# Cancellation of the G = 0 divergences and the αZ term

In a periodic solid the Hartree energy, the energy of the electrons in the local pseudopotential and the ion–ion energy each contain a term that diverges as $1/G^2$ at $\mathbf G=0$. In a neutral cell the three divergences cancel. What remains is the two electronic sums without their $\mathbf G=0$ terms, the Ewald energy of point ions in a uniform compensating background, and a finite term $E_\alpha$ that comes from the non-Coulombic part of the local pseudopotential.

## Premises and conventions

Hartree atomic units are used ($\hbar=m_e=e=4\pi\varepsilon_0=1$), with energies in hartree (Ha) and lengths in bohr. The crystal is periodic in three dimensions, with lattice vectors $\mathbf L$, reciprocal lattice vectors $\mathbf G$ and cell volume $\Omega$. All energies are per cell. A periodic function $F$ and an integrable function $f$ have the transforms

$$F(\mathbf G)=\frac1\Omega\int_\Omega F(\mathbf r)\,e^{-i\mathbf G\cdot\mathbf r}\,d^3r,\qquad \tilde f(\mathbf q)=\int f(\mathbf r)\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r, \tag{1}$$

where an integral without a marked domain runs over all space.

**P1. Ions.** The cell contains finitely many ions at distinct sites $\boldsymbol\tau_I$. They repel one another as point charges $Z_I$. Their total charge is $Z_c=\sum_I Z_I$ and their structure factor is $S(\mathbf G)=\sum_I Z_I e^{-i\mathbf G\cdot\boldsymbol\tau_I}$, so that $S(0)=Z_c$.

**P2. Electrons.** The number density $n(\mathbf r)$ of the valence electrons is real and periodic, and its Fourier series converges absolutely. The cell holds $N_e=\Omega\,n(\mathbf G=0)$ electrons.

**P3. Local pseudopotential.** An electron at distance $r$ from ion $I$ has the potential energy

$$v_I(r)=-\frac{Z_I}{r}+u_I(r),$$

where $u_I$ is absolutely integrable over all space and does not depend on the cell or on the ionic positions. Its integral is

$$\alpha_I=\tilde u_I(0)=4\pi\int_0^\infty r^2\left[v_I(r)+\frac{Z_I}{r}\right]dr . \tag{2}$$

With this convention $\alpha_I$ has the dimension energy × volume and contains no factor $1/\Omega$. For $q\neq0$ the form factor of the pseudopotential is

$$\tilde v_I(q)=-\frac{4\pi Z_I}{q^2}+\tilde u_I(q). \tag{3}$$

Because $u_I$ is absolutely integrable, $\tilde u_I$ is bounded and continuous. Hence $\alpha_I$ is also the limit of $\tilde v_I(q)+4\pi Z_I/q^2$ as $q\to0$.

**P4. Definition of the energy.** The kernel $1/r$ is replaced by $\phi_\mu(r)=e^{-\mu r}/r$, with the same $\mu>0$ in all three interactions, while $u_I$ is left unchanged. The three energies are

$$E_H(\mu)=\frac12\int_\Omega d^3r\int d^3r'\,n(\mathbf r)\,\phi_\mu(|\mathbf r-\mathbf r'|)\,n(\mathbf r'), \tag{4a}$$

$$E_{\rm loc}(\mu)=\int_\Omega d^3r\,n(\mathbf r)\sum_{I,\mathbf L}\big[-Z_I\phi_\mu+u_I\big](|\mathbf r-\boldsymbol\tau_I-\mathbf L|), \tag{4b}$$

$$E_{ii}(\mu)=\frac12{\sum_{I,J,\mathbf L}}'Z_IZ_J\,\phi_\mu(d),\qquad d=|\boldsymbol\tau_I-\boldsymbol\tau_J-\mathbf L|. \tag{4c}$$

The prime omits the terms with $I=J$ and $\mathbf L=0$. All three expressions converge absolutely. The potentials in them are periodic, so there is no macroscopic electric field. The energy $E$ is defined as the limit of their sum as $\mu\to0$. The kinetic, exchange–correlation and non-local pseudopotential energies are not part of $E$ and are added to it separately.

## Statement

Under P1–P4 the limit is finite if the cell is neutral, $N_e=Z_c$, and infinite otherwise. For a neutral cell

$$\boxed{E=E_H'+E_{\rm loc}'+E_{\rm Ew}+E_\alpha} \tag{5}$$

The first two terms are the sums without $\mathbf G=0$,

$$E_H'=2\pi\Omega\sum_{\mathbf G\neq0}\frac{|n(\mathbf G)|^2}{G^2},\qquad E_{\rm loc}'=\sum_{\mathbf G\neq0}n^*(\mathbf G)\sum_I e^{-i\mathbf G\cdot\boldsymbol\tau_I}\,\tilde v_I(G). \tag{6}$$

The third is the Ewald energy,

$$E_{\rm Ew}=\frac12{\sum_{I,J,\mathbf L}}'Z_IZ_J\frac{\operatorname{erfc}(\eta d)}{d}+\frac{2\pi}{\Omega}\sum_{\mathbf G\neq0}|S(\mathbf G)|^2\frac{e^{-G^2/4\eta^2}}{G^2}-\frac{\eta}{\sqrt\pi}\sum_I Z_I^2-\frac{\pi Z_c^2}{2\Omega\eta^2}. \tag{7}$$

It does not depend on the splitting parameter $\eta>0$, and it equals the energy of the point ions in a uniform background of total charge $-Z_c$ per cell. The fourth is the αZ term of Ihm, Zunger and Cohen,

$$\boxed{E_\alpha=\frac{N_e}{\Omega}\sum_I\alpha_I} \tag{8}$$

For a single species with volume $\Omega_{\rm at}$ per atom, (8) amounts to $\alpha Z/\Omega_{\rm at}$ per atom.

## Proof

The method is to write each of the energies (4) as a multiple of $\mu^{-2}$, plus a finite part, plus a remainder $o(1)$ that vanishes as $\mu\to0$.

### Step 1. Three Fourier relations

Let $f$ be absolutely integrable and let $F(\mathbf r)=\sum_{\mathbf L}f(\mathbf r-\boldsymbol\tau-\mathbf L)$. Insert this in (1) and substitute $\mathbf x=\mathbf r-\boldsymbol\tau-\mathbf L$ in each term. Since $e^{i\mathbf G\cdot\mathbf L}=1$ and the translated cells fill space, the integrals join into one:

$$F(\mathbf G)=\frac1\Omega\,e^{-i\mathbf G\cdot\boldsymbol\tau}\,\tilde f(\mathbf G). \tag{9}$$

By P2 the density is real and its series converges uniformly. It can therefore be written as $\sum_{\mathbf G}n^*(\mathbf G)e^{-i\mathbf G\cdot\mathbf r}$ and integrated term by term against any periodic $F$ that is integrable over the cell:

$$\int_\Omega n(\mathbf r)F(\mathbf r)\,d^3r=\Omega\sum_{\mathbf G}n^*(\mathbf G)\,F(\mathbf G). \tag{10}$$

Finally, integration over angles gives the transform of the screened kernel,

$$\tilde\phi_\mu(q)=\frac{4\pi}{q}\int_0^\infty e^{-\mu r}\sin(qr)\,dr=\frac{4\pi}{q^2+\mu^2}. \tag{11}$$

At $q=0$ it has the finite value $4\pi/\mu^2$. The $1/G^2$ divergence at $\mathbf G=0$ thus reappears as a $1/\mu^2$ divergence, whose coefficient can be followed through the calculation.

### Step 2. The Hartree energy

The inner integral of (4a) is the Hartree potential $V_H$. Convolution with $\phi_\mu$ multiplies each plane wave of the density by $\tilde\phi_\mu(G)$, so $V_H(\mathbf G)=4\pi n(\mathbf G)/(G^2+\mu^2)$. Relation (10) gives

$$E_H(\mu)=2\pi\Omega\sum_{\mathbf G}\frac{|n(\mathbf G)|^2}{G^2+\mu^2}.$$

In the term $\mathbf G=0$ put $n(0)=N_e/\Omega$. Every other term is bounded by its value at $\mu=0$. These bounds have a finite sum, because $G$ is at least as large as the shortest non-zero reciprocal lattice vector and $\sum|n(\mathbf G)|^2$ converges by P2. By dominated convergence the limit may be taken term by term:

$$E_H(\mu)=\frac{2\pi N_e^2}{\Omega\mu^2}+E_H'+o(1). \tag{12}$$

### Step 3. The local energy

Apply (9) to each ion in (4b). The local potential has the coefficients

$$V_{\rm loc}(\mathbf G)=\frac1\Omega\sum_I e^{-i\mathbf G\cdot\boldsymbol\tau_I}\left[-\frac{4\pi Z_I}{G^2+\mu^2}+\tilde u_I(G)\right],$$

and by (10), $E_{\rm loc}(\mu)=\Omega\sum_{\mathbf G}n^*(\mathbf G)V_{\rm loc}(\mathbf G)$. At $\mathbf G=0$ all phase factors equal 1 and $\tilde u_I(0)=\alpha_I$, so that this term is

$$N_eV_{\rm loc}(0)=\frac{N_e}{\Omega}\left[-\frac{4\pi Z_c}{\mu^2}+\sum_I\alpha_I\right].$$

For $\mathbf G\neq0$ the square bracket in $V_{\rm loc}(\mathbf G)$ is bounded uniformly in $\mathbf G$ and $\mu$, and it tends to $\tilde v_I(G)$ of (3). Since $\sum|n(\mathbf G)|$ converges, the limit may again be taken term by term:

$$E_{\rm loc}(\mu)=-\frac{4\pi N_eZ_c}{\Omega\mu^2}+\frac{N_e}{\Omega}\sum_I\alpha_I+E_{\rm loc}'+o(1). \tag{13}$$

This is where $E_\alpha$ arises. It is the energy of the mean electron density $N_e/\Omega$ in the non-Coulombic parts $u_I$ of the potentials.

### Step 4. The ion–ion energy

The structure factor of point charges does not decay with $G$, so the sum (4c) is split before it is transformed. The standard integral $\int_0^\infty e^{-At^2-B/t^2}dt=\tfrac12\sqrt{\pi/A}\,e^{-2\sqrt{AB}}$, taken with $A=r^2$ and $B=\mu^2/4$, gives

$$\phi_\mu(r)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-r^2t^2-\mu^2/4t^2}\,dt=\phi^{\,l}_\mu(r)+\phi^{\,s}_\mu(r). \tag{14}$$

The long-range part $\phi^{\,l}_\mu$ is the integral over $0<t<\eta$, and the short-range part $\phi^{\,s}_\mu$ is the integral over $t>\eta$.

The Gaussian $e^{-r^2t^2}$ has the transform $\pi^{3/2}t^{-3}e^{-q^2/4t^2}$. With the substitution $y=1/4t^2$, for which $dy=-dt/2t^3$,

$$\tilde\phi^{\,l}_\mu(q)=2\pi\int_0^\eta\frac{e^{-(q^2+\mu^2)/4t^2}}{t^3}\,dt=4\pi\int_{1/4\eta^2}^\infty e^{-(q^2+\mu^2)y}\,dy=\frac{4\pi\,e^{-(q^2+\mu^2)/4\eta^2}}{q^2+\mu^2}. \tag{15}$$

The function $\phi^{\,l}_\mu$ is finite at $r=0$. The terms omitted by the prime can therefore be added to the long-range sum and subtracted again as $\tfrac12\phi^{\,l}_\mu(0)\sum_IZ_I^2$. The completed lattice sum is a continuous periodic function of $\boldsymbol\tau_I-\boldsymbol\tau_J$. Its Fourier coefficients, given by (9) and (15), are absolutely summable, so it equals its Fourier series at every point:

$$\sum_{\mathbf L}\phi^{\,l}_\mu(|\boldsymbol\tau_I-\boldsymbol\tau_J-\mathbf L|)=\frac1\Omega\sum_{\mathbf G}\tilde\phi^{\,l}_\mu(G)\,e^{i\mathbf G\cdot(\boldsymbol\tau_I-\boldsymbol\tau_J)}.$$

Multiplying by $Z_IZ_J/2$ and summing over $I$ and $J$ turns the phase factors into $|S(\mathbf G)|^2$:

$$E_{ii}(\mu)=\frac12{\sum_{I,J,\mathbf L}}'Z_IZ_J\,\phi^{\,s}_\mu(d)+\frac{2\pi}{\Omega}\sum_{\mathbf G}|S(\mathbf G)|^2\frac{e^{-(G^2+\mu^2)/4\eta^2}}{G^2+\mu^2}-\frac12\phi^{\,l}_\mu(0)\sum_IZ_I^2. \tag{16}$$

As $\mu\to0$, the factor $e^{-\mu^2/4t^2}$ in (14) rises to 1. Hence

$$\phi^{\,s}_\mu(d)\to\frac{2}{\sqrt\pi}\int_\eta^\infty e^{-d^2t^2}dt=\frac{\operatorname{erfc}(\eta d)}{d},\qquad \phi^{\,l}_\mu(0)\to\frac{2\eta}{\sqrt\pi}.$$

The terms of the real-space sum, and those of the reciprocal sum with $\mathbf G\neq0$, are bounded by their limits, which decay as Gaussians. Dominated convergence then yields the first three terms of (7).

In the remaining term, $\mathbf G=0$, the exponential has to be expanded, because its first-order term is multiplied by $\mu^{-2}$:

$$\frac{2\pi Z_c^2}{\Omega}\,\frac{e^{-\mu^2/4\eta^2}}{\mu^2}=\frac{2\pi Z_c^2}{\Omega\mu^2}-\frac{\pi Z_c^2}{2\Omega\eta^2}+O(\mu^2).$$

The finite part is the fourth term of (7). Therefore

$$E_{ii}(\mu)=\frac{2\pi Z_c^2}{\Omega\mu^2}+E_{\rm Ew}+o(1). \tag{17}$$

### Step 5. The cancellation

Add (12), (13) and (17). The coefficients of $\mu^{-2}$ form a perfect square, since $N_e^2-2N_eZ_c+Z_c^2=(N_e-Z_c)^2$:

$$E_H(\mu)+E_{\rm loc}(\mu)+E_{ii}(\mu)=\frac{2\pi(N_e-Z_c)^2}{\Omega\mu^2}+E_H'+E_{\rm loc}'+E_{\rm Ew}+E_\alpha+o(1). \tag{18}$$

If $N_e\neq Z_c$, the first term grows without bound as $\mu\to0$. If $N_e=Z_c$, it is zero at every $\mu$, the three divergent parts standing in the ratio $1:-2:1$. The limit of (18) is then (5).

### Step 6. The meaning of the Ewald energy

By (17), $E_{\rm Ew}$ is the limit of $E_{ii}(\mu)-2\pi Z_c^2/\Omega\mu^2$. Neither of these two quantities contains $\eta$, so $E_{\rm Ew}$ does not depend on it.

Now apply (5) to point ions, $u_I=0$, and a uniform density $n=Z_c/\Omega$. Then $n(\mathbf G)=0$ for all $\mathbf G\neq0$, which makes $E_H'$ and $E_{\rm loc}'$ vanish, and $\alpha_I=0$, which makes $E_\alpha$ vanish. What is left is $E=E_{\rm Ew}$. The Ewald energy is thus the whole electrostatic energy of point ions in a uniform compensating background, including the ion–background and background–background interactions. This completes the proof.

## Consequences

**The zero-wave-vector value of the Coulomb kernel drops out.** Suppose that the value $4\pi/\mu^2$ at $\mathbf G=0$ is replaced by $4\pi/\mu^2+c$ in all three interactions. The sum (18) changes by $c(N_e-Z_c)^2/2\Omega$, which is zero for a neutral cell. The kernel may therefore be set to zero at $\mathbf G=0$, provided that this is done in all three energies. The term $E_\alpha$ survives this operation, because the $u_I$ enter $E_{\rm loc}$ and have no counterpart in $E_H$ or $E_{ii}$.

**Mean potential and eigenvalues.** By Steps 2 and 3, the cell average of the Hartree and local potentials together is

$$V_H(0)+V_{\rm loc}(0)=\frac{4\pi(N_e-Z_c)}{\Omega\mu^2}+V_\alpha,\qquad V_\alpha=\frac1\Omega\sum_I\alpha_I. \tag{19}$$

In a neutral cell it equals $V_\alpha$, and $E_\alpha=N_eV_\alpha$. Removing this constant from the Kohn–Sham Hamiltonian leaves the orbitals and the density unchanged and subtracts $V_\alpha$ from every eigenvalue. The occupations add up to $N_e$ per cell, so $E_\alpha$ is subtracted from the sum of occupied eigenvalues. A total energy built from that sum needs $E_\alpha$ as a separate term if the average (19) was set to zero. If the average was kept, the sum contains $E_\alpha$ already.

**Forces and stress.** Expression (8) does not contain the positions $\boldsymbol\tau_I$, so $E_\alpha$ contributes no force at fixed cell. Under a homogeneous strain $\epsilon_{ab}$, the quantities $N_e$ and $\alpha_I$ stay fixed, while the volume becomes $\Omega\det(1+\epsilon)$, or $\Omega(1+\operatorname{tr}\epsilon)$ to first order. With the stress defined as $\sigma_{ab}=\Omega^{-1}\partial E/\partial\epsilon_{ab}$ at zero strain, positive in tension, the contributions to stress and pressure are

$$\sigma^\alpha_{ab}=-\frac{E_\alpha}{\Omega}\,\delta_{ab},\qquad P_\alpha=-\frac{dE_\alpha}{d\Omega}=\frac{E_\alpha}{\Omega}. \tag{20}$$

For cells with the same contents, $E_\alpha$ cancels from energy differences at equal volume and has to be kept when the volumes differ.

## Illustration: a model of diamond-structure silicon

### The model

The lattice is face-centred cubic, with an assumed cubic lattice constant $a$ = 5.4 Å and $\Omega=a^3/4$. Two ions of assumed valence charge $Z$ = 4 sit at $0$ and $(a/4)(1,1,1)$, and $N_e=2Z$. The local potential is taken as

$$v(r)=-\frac{Z\operatorname{erf}(r/r_c)}{r},$$

with an assumed core radius $r_c$ = 0.5 Å. The density is prescribed as a sum of Gaussians $Z(\pi b^2)^{-3/2}e^{-r^2/b^2}$, one on each ion, with an assumed width $b$ = 1.0 Å. All numbers below are results of this model.

Here $u(r)=Z\operatorname{erfc}(r/r_c)/r$, which is $Z\phi^{\,s}_\mu$ at $\mu=0$ and $\eta=1/r_c$. Subtracting (15) from (11) and letting $\mu\to0$ gives $\tilde u(q)=4\pi Z(1-e^{-q^2r_c^2/4})/q^2$. Equation (3) and the limit $q\to0$ then give

$$\tilde v(q)=-\frac{4\pi Z}{q^2}e^{-q^2r_c^2/4},\qquad \alpha=\pi Zr_c^2,\qquad E_\alpha=\frac{4\pi Z^2r_c^2}{\Omega}. \tag{21}$$

By (9), the density has the coefficients $n(\mathbf G)=S(\mathbf G)\,e^{-G^2b^2/4}/\Omega$.

### The lattice sums

The ions lie at $(a/4)(h,k,l)$, where the integers are either all even with $h+k+l\equiv0$, or all odd with $h+k+l\equiv3$, modulo 4. Let $g_m$ be the number of sites with $h^2+k^2+l^2=m$. The two ions of the cell are exchanged by inversion through their midpoint, so both have the same neighbour shells. The first nine shells are:

| $m$ | 3 | 8 | 11 | 16 | 19 | 24 | 27 | 32 | 35 |
|---|---|---|---|---|---|---|---|---|---|
| $g_m$ | 4 | 12 | 12 | 6 | 12 | 24 | 16 | 12 | 24 |

The reciprocal vectors are $(2\pi/a)(h,k,l)$, with the integers all even or all odd, and

$$|S|^2=Z^2\left[2+2\cos\frac{\pi(h+k+l)}{2}\right].$$

This equals $4Z^2$ for even triples whose sum is divisible by 4, zero for the other even triples, and $2Z^2$ for odd triples. Half of the odd triples are sites, because a change of sign exchanges the sums 1 and 3 modulo 4. Hence $|S|^2$ summed over the reciprocal shell $m$ is $4Z^2g_m$, and two functions of a length $w$ cover all the sums needed:

$$K(w)=\frac{2\pi}{\Omega}\sum_{\mathbf G\neq0}|S|^2\frac{e^{-G^2w^2/4}}{G^2}=\frac{8Z^2}{\pi a}\sum_m\frac{g_m}{m}\,e^{-\pi^2mw^2/a^2},$$

$$R(w)=\frac{Z^2}{2}{\sum_{I,J,\mathbf L}}'\frac{\operatorname{erfc}(d/w)}{d}=\frac{4Z^2}{a}\sum_m\frac{g_m}{\sqrt m}\operatorname{erfc}\!\left(\frac{a\sqrt m}{4w}\right).$$

With $s=\sqrt{b^2+r_c^2}$, equations (6) and (7) become

$$E_H'=K(\sqrt2\,b),\qquad E_{\rm loc}'=-2K(s),\qquad E_{\rm Ew}=R(1/\eta)+K(1/\eta)-\frac{2Z^2\eta}{\sqrt\pi}-\frac{2\pi Z^2}{\Omega\eta^2}. \tag{22}$$

### Values

The cell volume is $\Omega$ = 265.7 bohr³, and (21) gives $\alpha$ = 11.22 Ha bohr³. The coefficients of $\mu^{-2}$ in (12), (13) and (17) are 1.514, −3.027 and 1.514 Ha/bohr², and they add up to zero. The finite parts, from the nine shells and with $\eta a$ = 4, are:

| Term | Ha per cell | eV per cell |
|---|---|---|
| $E_H'$ | 0.7278 | 19.81 |
| $E_{\rm loc}'$ | -3.4867 | -94.88 |
| $E_{\rm Ew}$ | -8.4461 | -229.83 |
| $E_\alpha$ | 0.6757 | 18.39 |
| $E$ | -10.5293 | -286.52 |

With $\eta a$ = 3, the last term of $E_{\rm Ew}$ changes from -2.4629 Ha to -4.3785 Ha, while $E_{\rm Ew}$ stays at -8.4461 Ha, as Step 6 requires. By (19) and (20), the αZ term of the model corresponds to a mean potential $V_\alpha$ = 2.30 eV and a pressure $P_\alpha$ = 74.8 GPa.

### Check in real space

The model is an assembly of neutral atoms, so its energy can also be summed without screening and without a $\mathbf G=0$ term. By (21), $v$ is the potential energy of an electron in the field of a Gaussian charge $Z$ of width $r_c$. The form factors of two Gaussians multiply, so two unit Gaussian charges of widths $w_1$ and $w_2$ at distance $d$ have the energy $\operatorname{erf}(d/w)/d$, with $w^2=w_1^2+w_2^2$. At $d=0$ this becomes $2/(\sqrt\pi\,w)$.

Each atom therefore has the on-site energy

$$Z^2\left[\frac{1}{\sqrt{2\pi}\,b}-\frac{2}{\sqrt\pi\,s}\right],$$

made of the Hartree energy of its cloud and the attraction of that cloud to its own ion. Each pair of atoms has the energy

$$\frac{Z^2}{d}\left[1+\operatorname{erf}\frac{d}{\sqrt2\,b}-2\operatorname{erf}\frac ds\right]=\frac{Z^2}{d}\left[2\operatorname{erfc}\frac ds-\operatorname{erfc}\frac{d}{\sqrt2\,b}\right],$$

made of the ion–ion repulsion, the cloud–cloud repulsion and the two cloud–ion attractions. The pair energy decays as a Gaussian, so its lattice sum converges absolutely. The energy per cell is

$$E_{\rm rs}=2Z^2\left[\frac{1}{\sqrt{2\pi}\,b}-\frac{2}{\sqrt\pi\,s}\right]+2R(s)-R(\sqrt2\,b). \tag{23}$$

The nine shells give $E_{\rm rs}$ = -10.5293 Ha, which agrees with $E$ from (5) to better than one part in $10^6$. The three terms $E_H'+E_{\rm loc}'+E_{\rm Ew}$ add up to -11.2050 Ha. The difference between $E_{\rm rs}$ and this sum, 0.6757 Ha per cell, is the αZ term.

The check of (5) against the real-space sum (23) can be repeated at other lattice constants, and the figure shows the energies as functions of $a$ with $Z$ = 4, $r_c$ = 0.5 Å and $b$ = 1.0 Å held fixed. The curves of $E$ and $E_{\rm rs}$ coincide, while $E_H'+E_{\rm loc}'+E_{\rm Ew}$ lies below them by $E_\alpha=4\pi Z^2r_c^2/\Omega$. This gap grows as $a^{-3}$ under compression, so omitting the αZ term changes the slope of the curve, and hence the pressure, as well as the energy.

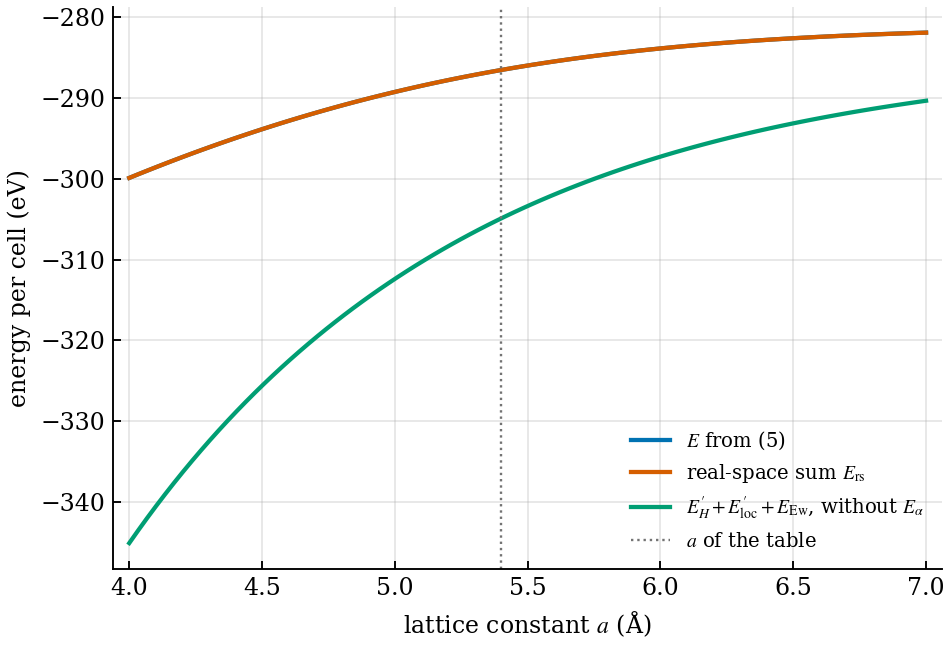

